# A magnet's graphical trick, applied to a film that forgets

In the Weiss model of a ferromagnet, you find the magnetization by drawing a straight line across a tanh curve. With reduced temperature $t=T/T_C$, reduced field $h$ and magnetization $m=\tanh y$, the condition is $ty-h=\tanh y$. Temperature tilts the line and the field slides it down.

A thin film that is nonpolar at zero field but becomes polar in a strong one can be treated in the same way. In a Landau model with one uniform polarization $P$, equilibrium in a field $E$ requires $aP-E=bP^3-cP^5$, with $a$, $b$ and $c$ positive constants of the film. Now $a$ tilts the line and $E$ slides it. The black curve replaces the tanh.

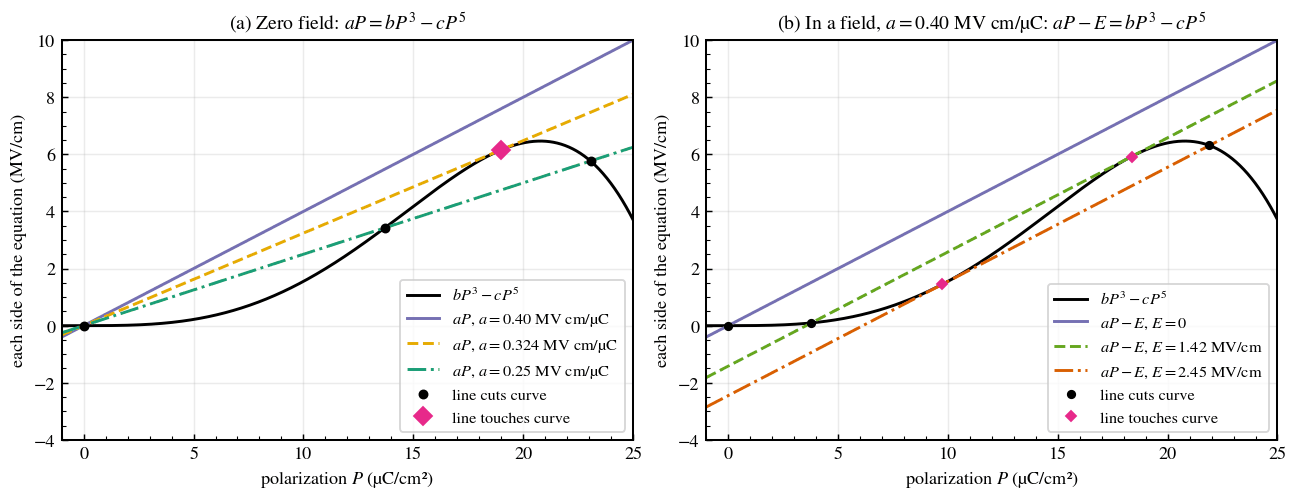

## Tilting the line

One rule carries over unchanged: a crossing is a stable state if the line is steeper there than the curve.

Start in panel (a) with the teal line. It cuts the black curve three times. The outer two crossings pass the test and the middle one fails, so this film has a nonpolar state and a polar one, both stable at zero field.

Now steepen the line. The two crossings away from the origin approach each other and merge at the magenta diamond on the yellow line. Any steeper line through the origin, such as the solid blue one, misses the hump entirely, and only $P=0$ remains.

Here the magnet behaves differently. The tanh curve is steepest at the origin and flattens from there, so as the magnet warms, its nonzero crossing slides all the way down to $m=0$. The magnetization fades out continuously. The film's curve starts flat and bends upward first, so its polar state disappears at a finite polarization. Read that value below the diamond: it is the smallest polarization that a stable polar state can approach at zero field, for this $b$ and $c$.

## Sliding the line

Panel (b) keeps the steep blue line, with $a=0.40$ MV cm/µC, and turns on the field. The line moves down without changing its tilt.

At first its crossing with the curve creeps to the right from the origin. When the line reaches the orange position, that crossing has become a touch, at the lower diamond. A slightly stronger field removes it, and the film must jump to the only crossing left, the black dot far to the right.

Lower the field again and the line rises. The film now follows the right-hand crossing back until it too becomes a touch, on the green line. From there the film drops to the black dot near the bottom of the curve. Compare the horizontal distances from diamond to dot on the two lines: one of the two jumps is clearly longer.

The return happens at 1.42 MV/cm, while the field is still positive, so the film is back at $P=0$ when the field reaches zero. Negative fields give the mirror image. A full cycle that passes 2.45 MV/cm in both directions therefore traces two separate loops. (These are the fields at which a state ceases to exist; thermal activation and domain walls, left out here, can trigger the jumps earlier.)

## Two slopes that a magnet cannot separate

Two different slopes of the black curve have been at work:

- **Memory at zero field** needs a line through the origin that meets the curve again. The steepest such line is the yellow one, with slope 0.324 MV cm/µC.
- **Hysteresis in a field** needs only that the curve be steeper than the line *somewhere*, because sliding can bring the line to that place.

Estimate the second limit from the steep part of the curve. It rises from about 2.5 MV/cm at $P=12$ µC/cm² to about 5.3 MV/cm at $P=17$ µC/cm²:

$$\frac{5.3-2.5}{17-12}\approx0.56\ \text{MV cm/µC}.$$

This is an average over the interval, so the steepest point lies a little higher; the exact maximum, $9b^2/(20c)$, is 0.583. Between 0.324 and 0.583 the film has hysteresis but keeps no polarization at zero field.

For the tanh curve, both limits equal 1, since the steepest line from the origin and the steepest tangent are the same line. A Weiss magnet therefore gains hysteresis and remanence together, at $T_C$. The film can have the first without the second because its curve is steepest away from the origin.